\section{Tau leaping and the linearity of the propensities}

\subsection{The process and the leaping schemes}

A surface has $N$ sites, each either empty (A) or occupied by one molecule (B), and it exchanges molecules with a gas held at fixed pressure and temperature. Its state is the number $n$ of occupied sites. Adsorption raises $n$ by one with the propensity (probability per unit time) $a_1(n)$, and desorption lowers it by one with the propensity $a_2(n)$. If the sites are independent, each empty site fills at a rate $c_1$ and each occupied site empties at a rate $c_2$, so that
\begin{equation}
a_1(n)=c_1(N-n),\qquad a_2(n)=c_2\,n .
\label{eq:tl-linear}
\end{equation}
This is Langmuir kinetics, and the linearity of Eq.~\eqref{eq:tl-linear} in $n$ is the assumption to be examined. Until it is invoked we leave the propensities general, and we combine them into a drift $f$ and a noise strength $D$,
\begin{equation}
f(n)=a_1(n)-a_2(n),\qquad D(n)=a_1(n)+a_2(n).
\end{equation}

A Poisson leap of length $\tau$ draws two independent Poisson numbers $K_1$ and $K_2$, with means $a_1(n)\tau$ and $a_2(n)\tau$, and advances the state from $n$ to $n'$ according to
\begin{equation}
n'=n+K_1-K_2+\eta\tau\,[f(n')-f(n)] .
\label{eq:tl-scheme}
\end{equation}
The weight $\eta=0$ defines the explicit scheme, $\eta=1$ the implicit scheme and $\eta=1/2$ the trapezoidal scheme. Separating the fluctuation $\xi=K_1-K_2-\tau f(n)$ from the mean number of events gives
\begin{equation}
n'-\eta\tau f(n')=n+(1-\eta)\tau f(n)+\xi .
\label{eq:tl-split}
\end{equation}
For the propensities used below $f$ decreases with $n$, so the left side increases with $n'$ and determines it uniquely. Every cumulant of a Poisson number equals its mean, and cumulants of independent variables add, with a sign $(-1)^k$ for the $k$th cumulant of $-K_2$. At given $n$ the fluctuation therefore has the moments
\begin{equation}
\mathrm{E}[\xi\,|\,n]=0,\qquad
\mathrm{E}[\xi^2|\,n]=\tau D(n),\qquad
\mathrm{E}[\xi^3|\,n]=\tau f(n).
\label{eq:tl-noise}
\end{equation}

Two premises hold throughout. First, $n'$ is kept as a real number and is not rounded when $\eta>0$. Second, excursions outside $0\le n\le N$, which unbounded Poisson numbers permit, are left out of account: no leap is clipped or rejected, and Eq.~\eqref{eq:tl-noise} is applied at every state visited.

\subsection{Stationary conditions for general propensities}

Let $y=n-n_*$ be the displacement from a fixed reference value $n_*$, and let angle brackets denote stationary averages. The reference against which a scheme is judged is the continuous-time process described by the master equation. In that process a function $G(n)$ changes at the mean rate $a_1[G(n+1)-G(n)]+a_2[G(n-1)-G(n)]$, whose stationary average vanishes. The choices $G=y$, $y^2$ and $y^3$ give
\begin{equation}
\langle f\rangle=0,\qquad
\langle 2yf+D\rangle=0,\qquad
\langle 3y^2f+3yD+f\rangle=0 .
\label{eq:tl-master}
\end{equation}

In a stationary state of the leaping chain, $n$ and $n'$ have the same distribution. We subtract $n_*$ from both sides of Eq.~\eqref{eq:tl-split}, raise them to the power $k$ and average, which yields
\begin{equation}
\big\langle [y-\eta\tau f]^k\big\rangle
=\big\langle [y+(1-\eta)\tau f+\xi]^k\big\rangle .
\label{eq:tl-power}
\end{equation}
For $k=1$ this reduces to
\begin{equation}
\langle f\rangle=0 .
\label{eq:tl-first}
\end{equation}
For $k=2$ the terms linear in $\xi$ drop out, the terms $\langle y^2\rangle$ cancel, and $\eta^2-(1-\eta)^2=2\eta-1$. After division by $\tau$,
\begin{equation}
-2\langle yf\rangle+(2\eta-1)\,\tau\langle f^2\rangle=\langle D\rangle .
\label{eq:tl-second}
\end{equation}
We need $k=3$ for the trapezoidal scheme. With Eq.~\eqref{eq:tl-noise} and the identity $(y+\tau f/2)^3-(y-\tau f/2)^3=3\tau y^2f+\tau^3f^3/4$, it becomes
\begin{equation}
3\langle y^2f\rangle+3\langle yD\rangle+\langle f\rangle
+\frac{3\tau}{2}\langle fD\rangle+\frac{\tau^2}{4}\langle f^3\rangle=0
\qquad(\eta=1/2).
\label{eq:tl-third}
\end{equation}
Setting $\tau=0$ in Eqs.~\eqref{eq:tl-first}--\eqref{eq:tl-third} recovers Eq.~\eqref{eq:tl-master}, so results drawn from them include the master equation as the case $\tau=0$. None of these conditions has used linearity.

\subsection{Where linearity enters}

For the propensities \eqref{eq:tl-linear}, define the relaxation rate $\lambda=c_1+c_2$, the Langmuir coverage $\theta_0=c_1/\lambda$ and the reduced step $z=\lambda\tau$. With $n_*=N\theta_0$,
\begin{equation}
f=-\lambda y,\qquad
D=2\lambda N\theta_0(1-\theta_0)+(c_2-c_1)\,y .
\label{eq:tl-fD}
\end{equation}
Linearity is now used three times. The first use is in Eq.~\eqref{eq:tl-first}, where the average of the drift equals the drift at the average. This gives $\langle y\rangle=0$, so every scheme has the stationary mean $N\theta_0$ of the master equation, whatever the width of its distribution. The second use is on the right side of Eq.~\eqref{eq:tl-second}, where $\langle D\rangle$ is fixed by the mean and equals $2\lambda N\theta_0(1-\theta_0)$. The third is on the left side of that equation, where the constant slope of $f$ turns both averages into multiples of the variance $V$: $\langle yf\rangle=-\lambda V$ and $\langle f^2\rangle=\lambda^2V$. No higher moment appears, and we obtain
\begin{equation}
V=N\theta_0(1-\theta_0)\,R_\eta(z),\qquad
R_\eta(z)=\frac{2}{2+(2\eta-1)z}.
\label{eq:tl-R}
\end{equation}
The variance $N\theta_0(1-\theta_0)$ of the master equation is thus multiplied by $2/(2-\lambda\tau)$ in the explicit scheme, by $2/(2+\lambda\tau)$ in the implicit scheme and by $1$ in the trapezoidal scheme.

The constant slope also decides whether this state is approached. Inserting Eq.~\eqref{eq:tl-fD} into Eq.~\eqref{eq:tl-split} gives the recurrence
\begin{equation}
y'=\rho\,y+\frac{\xi}{1+\eta z},\qquad
\rho=\frac{1-(1-\eta)z}{1+\eta z}.
\label{eq:tl-rec}
\end{equation}
In each step the mean of $y$ is multiplied by $\rho$, and its second moment is multiplied by $\rho^2$ before the noise adds its contribution. Both converge when $|\rho|<1$. Since
\begin{equation}
1-\rho^2=\frac{z\,[2+(2\eta-1)z]}{(1+\eta z)^2},
\label{eq:tl-stab}
\end{equation}
the implicit and trapezoidal schemes are stable for every $\tau>0$, and the explicit scheme is stable if and only if $\tau<2/\lambda$.

\subsection{Interacting sites}

We drop independence by giving the adsorbed layer a repulsive mean-field energy $E(n)=w\,n(n+1)/(2N)$ with $w\ge0$. The energy depends on the number of molecules and not on their arrangement, so $n$ remains a complete description of the state. Removing one molecule releases $E(n)-E(n-1)=wn/N$. We take this energy to lower the desorption barrier and to leave adsorption unchanged:
\begin{equation}
a_1(n)=c_1(N-n),\qquad
a_2(n)=c_2\,n\,e^{gn/N},\qquad
g=\frac{w}{k_BT}.
\label{eq:tl-nonlinear}
\end{equation}
Detailed balance, $\pi(n)a_2(n)=\pi(n-1)a_1(n-1)$, then gives the stationary distribution of the master equation as the Boltzmann distribution
\begin{equation}
\pi(n)\propto\binom{N}{n}\left(\frac{c_1}{c_2}\right)^{n}e^{-E(n)/k_BT}.
\end{equation}
Independent sites are the case $g=0$.

The drift vanishes at $n_*=N\theta$, where the coverage $\theta$ solves
\begin{equation}
c_1(1-\theta)=c_2\,\theta\,e^{g\theta}\equiv j .
\label{eq:tl-iso}
\end{equation}
The left side falls from $c_1$ to zero as $\theta$ runs from $0$ to $1$, while the right side rises from zero, so there is one root. The common value $j$ is the rate of adsorption events per site. From here on $y=n-N\theta$, and we expand about that point:
\begin{equation}
f=-\Lambda y+\frac{b}{2N}\,y^2+\cdots,\qquad
D=2Nj+q\,y+\cdots .
\label{eq:tl-expand}
\end{equation}
Differentiating Eq.~\eqref{eq:tl-nonlinear} and using Eq.~\eqref{eq:tl-iso} gives the coefficients
\begin{equation}
\begin{aligned}
\Lambda&=c_1+c_2e^{g\theta}(1+g\theta)
=j\left[\frac{1}{\theta(1-\theta)}+g\right],\\
b&=-\frac{j\,g\,(2+g\theta)}{\theta},\qquad
q=\Lambda-2c_1 .
\end{aligned}
\label{eq:tl-coeff}
\end{equation}
We also define the reduced step $Z$ and the ratio $s$ by
\begin{equation}
Z=\Lambda\tau,\qquad
s=\frac{j}{\Lambda}=\frac{\theta(1-\theta)}{1+g\theta(1-\theta)} .
\label{eq:tl-s}
\end{equation}

The curvature $b$ couples each moment of $y$ to higher ones, so the stationary conditions no longer close. We order them by taking $N$ large at fixed $c_1$, $c_2$, $g$ and $\tau$, with $2+(2\eta-1)Z>0$. Our premise is that the stationary state is concentrated about $N\theta$, with moments of $y/\sqrt N$ that have expansions in powers of $N^{-1/2}$.

Each propensity is $N$ times a function of $n/N$, so its $k$th derivative is of order $N^{1-k}$. The $k$th cumulant of $\xi/\sqrt N$ is at most of order $N^{1-k/2}$, and the noise becomes Gaussian as $N$ grows. In this limit $y/\sqrt N$ obeys the linear recurrence \eqref{eq:tl-rec} with $Z$ in place of $z$, and its stationary distribution is a Gaussian of zero mean. Its odd moments therefore begin at order $N^{-1/2}$. In terms of $y$ itself,
\begin{equation}
\begin{gathered}
\langle y\rangle=O(1),\qquad
\langle y^2\rangle=O(N),\qquad
\langle y^3\rangle=O(N),\\
\langle y^4\rangle=3\langle y^2\rangle^2+o(N^2),\qquad
\langle y^5\rangle=O(N^2).
\end{gathered}
\label{eq:tl-orders}
\end{equation}

\subsection{The first correction to the variance and the mean}

With this ordering the averages in Eq.~\eqref{eq:tl-second} are $\langle yf\rangle=-\Lambda\langle y^2\rangle+O(1)$, $\langle f^2\rangle=\Lambda^2\langle y^2\rangle+O(1)$ and $\langle D\rangle=2Nj+O(1)$. The variance differs from $\langle y^2\rangle$ by $\langle y\rangle^2$, which is also of order one. Hence
\begin{equation}
V=Ns\,R_\eta(Z)+O(1).
\label{eq:tl-V}
\end{equation}
At $\tau=0$ this gives the variance $Ns$ of the master equation for the interacting layer. The factor by which a scheme distorts the variance keeps its form, but its argument contains the local slope $\Lambda$ of the drift in place of $c_1+c_2$. By Eq.~\eqref{eq:tl-stab} with the same replacement, the explicit scheme is stable against small displacements from $N\theta$ for
\begin{equation}
\tau<\frac{2}{\Lambda}.
\label{eq:tl-limit}
\end{equation}
Equation~\eqref{eq:tl-coeff} shows that $\Lambda>\lambda$ for every $g>0$. Steps in the interval $2/\Lambda<\tau<2/\lambda$ thus pass the criterion for independent sites and yet make the fixed point of the interacting layer unstable.

For weak interaction we may put $\theta=\theta_0$ in the terms that already carry a factor $g$. With $c_2=\lambda(1-\theta_0)$ and $dR_\eta/dz=(1-2\eta)R_\eta^2/2$, this gives
\begin{equation}
\begin{aligned}
\Lambda&=\lambda\,[1+2g\theta_0(1-\theta_0)]+O(g^2),\\
R_\eta(Z)&=R_\eta(z)+(1-2\eta)\,g\,\theta_0(1-\theta_0)\,z\,R_\eta(z)^2+O(g^2).
\end{aligned}
\label{eq:tl-weak}
\end{equation}
At a given step, repulsion increases both the relative excess of variance in the explicit scheme, $R_0(Z)-1$, and the relative deficit in the implicit scheme, $1-R_1(Z)$.

The mean follows from Eq.~\eqref{eq:tl-first}, which now reads
\begin{equation}
0=-\Lambda\langle y\rangle+\frac{b}{2N}\langle y^2\rangle+O(N^{-1}).
\end{equation}
The remainder comes from the cubic term of the drift, whose coefficient is of order $N^{-2}$ and whose average contains $\langle y^3\rangle=O(N)$, and from the higher terms. Inserting Eq.~\eqref{eq:tl-V},
\begin{equation}
\langle y\rangle=m_0\,R_\eta(Z)+O(N^{-1}),\qquad
m_0=\frac{bs}{2\Lambda}=-\frac{g\,(2+g\theta)\,s^2}{2\theta}.
\label{eq:tl-mean}
\end{equation}
The offset $m_0$ belongs to the master equation itself, whose mean is $N\theta+m_0$ to this order. The error of the leaping scheme is the difference between the two means,
\begin{equation}
\Delta\bar n=m_0\,[R_\eta(Z)-1]
=m_0\,\frac{(1-2\eta)Z}{2+(2\eta-1)Z},
\label{eq:tl-bias}
\end{equation}
up to terms of order $N^{-1}$.

A curved drift therefore converts an error in the variance into an error in the mean. For $g>0$ the desorption propensity is convex, so a wider distribution desorbs faster at the same mean occupation, and the mean must fall to restore $\langle f\rangle=0$. The explicit scheme, which widens the distribution, underestimates the mean, and the implicit scheme overestimates it. To first order in $g$,
\begin{equation}
\Delta\bar n=-g\,\theta_0(1-\theta_0)^2\,[R_\eta(z)-1].
\end{equation}

\subsection{The first correction for the trapezoidal scheme}

Because $R_{1/2}=1$, Eqs.~\eqref{eq:tl-V} and \eqref{eq:tl-bias} show no error for the trapezoidal scheme, and its first correction lies in the $O(1)$ term of the variance. For $\eta=1/2$ the conditions \eqref{eq:tl-first} and \eqref{eq:tl-second} coincide with those of the master equation, while the third-moment condition \eqref{eq:tl-third} contains $\tau$. Write $\mu=\langle y^3\rangle$ and keep the terms of order one in Eq.~\eqref{eq:tl-second}:
\begin{equation}
2\Lambda\langle y^2\rangle=2Nj+q\langle y\rangle
+\frac{D''}{2}\langle y^2\rangle+\frac{b}{N}\,\mu
+\frac{f'''}{3}\langle y^4\rangle+O(N^{-1}).
\label{eq:tl-next}
\end{equation}
Here the primes on $D$ and $f$ denote derivatives with respect to $n$ at $N\theta$. On the right side it suffices to use the leading values $\langle y\rangle=m_0$, $\langle y^2\rangle=Ns$ and $\langle y^4\rangle=3N^2s^2$, which the trapezoidal scheme shares with the master equation. These terms cancel when the two are subtracted, as does $\langle y\rangle^2$ in the variance. The variance error is then set by the error $\Delta\mu$ of the third moment,
\begin{equation}
\Delta V=\frac{b\,\Delta\mu}{2N\Lambda}.
\label{eq:tl-link}
\end{equation}

To find $\mu$ we evaluate the averages in Eq.~\eqref{eq:tl-third} to order $N$. Using Eq.~\eqref{eq:tl-expand}, the same leading values, $\langle f\rangle=0$ and $2jm_0=bs^2$, we have
\begin{equation}
\begin{aligned}
\langle y^2f\rangle&=-\Lambda\mu+\tfrac32Nbs^2, &
\langle yD\rangle&=Nbs^2+Nqs,\\
\langle f^3\rangle&=-\Lambda^3\mu+\tfrac92N\Lambda^2bs^2, &
\langle fD\rangle&=-N\Lambda qs .
\end{aligned}
\end{equation}
Substitution leaves a linear equation for $\mu$, with the solution
\begin{equation}
\mu=\frac{Ns}{\Lambda}\,
\frac{\left(30+\tfrac92Z^2\right)bs+(12-6Z)\,q}{12+Z^2}.
\label{eq:tl-mu}
\end{equation}
The master equation has the value at $Z=0$, namely $Ns\,(\tfrac52bs+q)/\Lambda$. Subtracting it gives
\begin{equation}
\Delta\mu=\frac{NsZ}{\Lambda}\,\frac{2Zbs-(6+Z)\,q}{12+Z^2},
\label{eq:tl-dmu}
\end{equation}
and Eq.~\eqref{eq:tl-link} yields the leading relative error of the variance,
\begin{equation}
\frac{\Delta V}{Ns}=\frac{bZ\,[\,2Zbs-(6+Z)\,q\,]}{2N\Lambda^2\,(12+Z^2)} .
\label{eq:tl-trap}
\end{equation}
For independent sites $q=c_2-c_1$, so Eq.~\eqref{eq:tl-dmu} shows that the trapezoidal scheme already distorts the third moment when $c_1\ne c_2$. In that case $b=0$, and the distortion does not reach the variance. The interaction supplies the coupling, and to first order in $g$
\begin{equation}
\frac{\Delta V}{Ns}=\frac{g\,(1-\theta_0)(1-2\theta_0)}{N}\,
\frac{z\,(6+z)}{12+z^2}.
\end{equation}

\subsection{Size of the corrections for adsorbed nitrogen}

Consider molecular adsorption of N$_2$, of mass $m_{\mathrm g}=28$~amu, on $N=10000$ sites of a model surface at $T=120$~K and a pressure $p=0.001$~Pa. We assume an area $A_{\mathrm s}=0.1\,\mathrm{nm^2}$ per site, a sticking probability of one on an empty site, a desorption barrier $E_{\mathrm d}=0.3$~eV and a prefactor $\nu=10^{13}\,\mathrm{s^{-1}}$. The results below belong to this model. The impingement flux of an ideal gas and the Arrhenius law give
\begin{equation}
c_1=\frac{pA_{\mathrm s}}{\sqrt{2\pi m_{\mathrm g}k_BT}}=4.55\,\mathrm{s^{-1}},\qquad
c_2=\nu\,e^{-E_{\mathrm d}/k_BT}=2.52\,\mathrm{s^{-1}}.
\end{equation}
For independent sites $\lambda=7.06\,\mathrm{s^{-1}}$, the coverage is $\theta_0=0.644$, and the variance of the master equation is $2290$. The explicit scheme is stable for steps below $0.283$~s.

Now assume a repulsion $w=10$~meV, which corresponds to $g=0.967$. Equation~\eqref{eq:tl-iso} gives $\theta=0.522$, and Eqs.~\eqref{eq:tl-coeff} and \eqref{eq:tl-s} give $\Lambda=10.8\,\mathrm{s^{-1}}$, $b=-10.1\,\mathrm{s^{-1}}$, $q=1.72\,\mathrm{s^{-1}}$ and $s=0.201$. The master equation has the variance $Ns=2010$ and the offset $m_0=-0.0938$ molecules. The ratio $\Lambda/\lambda$ is $1.53$, compared with $1.44$ from the first-order expression in Eq.~\eqref{eq:tl-weak}. The stability limit \eqref{eq:tl-limit} falls to $0.185$~s.

We choose the step $\tau=0.1$~s, which lies below both limits and gives $z=0.706$ and $Z=1.08$. Table~\ref{tab:tl} lists the results for the three schemes. For the widest of these distributions, that of the explicit scheme, the nearer end of the interval $0\le n\le N$ lies $72$ standard deviations from $N\theta$.

\begin{table}[ht]
\centering
\caption{Variance factors for independent sites, $R_\eta(z)$, and for interacting sites, $R_\eta(Z)$, at the same step. The last two columns give the variance \eqref{eq:tl-V} and the error of the mean \eqref{eq:tl-bias}, in molecules, for interacting sites.}
\label{tab:tl}
\begin{tabular}{lccccc}
\hline
Scheme & $\eta$ & $R_\eta(z)$ & $R_\eta(Z)$ & $V$ & $\Delta\bar n$\\
\hline
explicit & $0$ & $1.55$ & $2.18$ & $4380$ & $-0.110$\\
trapezoidal & $1/2$ & $1$ & $1$ & $2010$ & $0$\\
implicit & $1$ & $0.739$ & $0.649$ & $1300$ & $0.0329$\\
\hline
\end{tabular}
\end{table}

The interaction raises the variance factor of the explicit scheme by $41$\,\% and lowers that of the implicit scheme by $12$\,\%. These changes arise from the slope of the drift and do not diminish as $N$ grows. For the trapezoidal scheme Eq.~\eqref{eq:tl-trap} gives $\Delta V=0.0118$, a relative error of $5.9 \times 10^{-6}$, which is smaller than $1/N$.

The step $\tau$ is varied in the figure, which shows the variance factors $R_\eta(z)$ for independent sites and $R_\eta(Z)$ for a repulsion $w=10$~meV, both at $c_1=4.55\,\mathrm{s^{-1}}$ and $c_2=2.52\,\mathrm{s^{-1}}$. At every step the repulsion moves the explicit and implicit factors further from the trapezoidal value $1$. The effect is largest for the explicit scheme, whose factor rises steeply as $\tau$ approaches the stability limit $2/\Lambda=0.185$~s, whereas for independent sites it diverges only at $2/\lambda=0.283$~s.

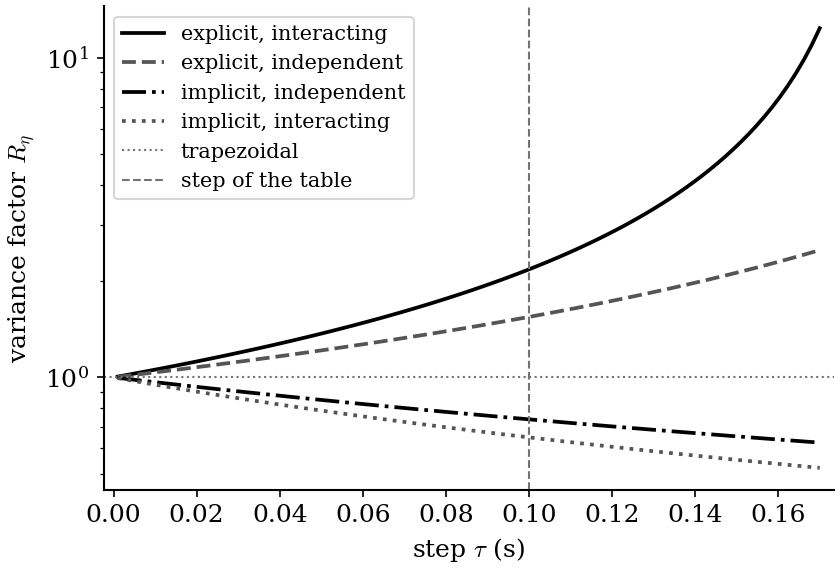

The errors of the mean are a fraction of one molecule. Since $\Delta\bar n$ is independent of $N$ at leading order, the relative error $\Delta\bar n/(N\theta)$ falls as $1/N$; here it is $-2.1 \times 10^{-5}$ for the explicit scheme and $6.3 \times 10^{-6}$ for the implicit scheme. To compare it with the statistical error of a run, we use the leading-order recurrence, in which states $k$ steps apart have the covariance $V\rho^{|k|}$, with $\rho$ evaluated at $Z$. For $M\gg1/(1-|\rho|)$ steps in the stationary state, the variance of the time average of $n$ is
\begin{equation}
\frac{V}{M}\sum_{k=-\infty}^{\infty}\rho^{|k|}
=\frac{V}{M}\,\frac{1+\rho}{1-\rho}
=\frac{2Ns}{MZ},
\end{equation}
where the last step uses $(1+\rho)/(1-\rho)=2/[Z R_\eta(Z)]$. The factor $R_\eta$ cancels, so the three schemes have the same standard error at equal $M$ and $\tau$. This standard error equals the magnitude of the bias after
\begin{equation}
M_*=\frac{2Ns}{Z\,(\Delta\bar n)^2}
\end{equation}
steps. In the model $M_*=3.1 \times 10^{5}$ for the explicit scheme and $M_*=3.4 \times 10^{6}$ for the implicit scheme. In longer runs the error of the mean caused by the curvature of the drift exceeds the standard error, and further sampling does not reduce it.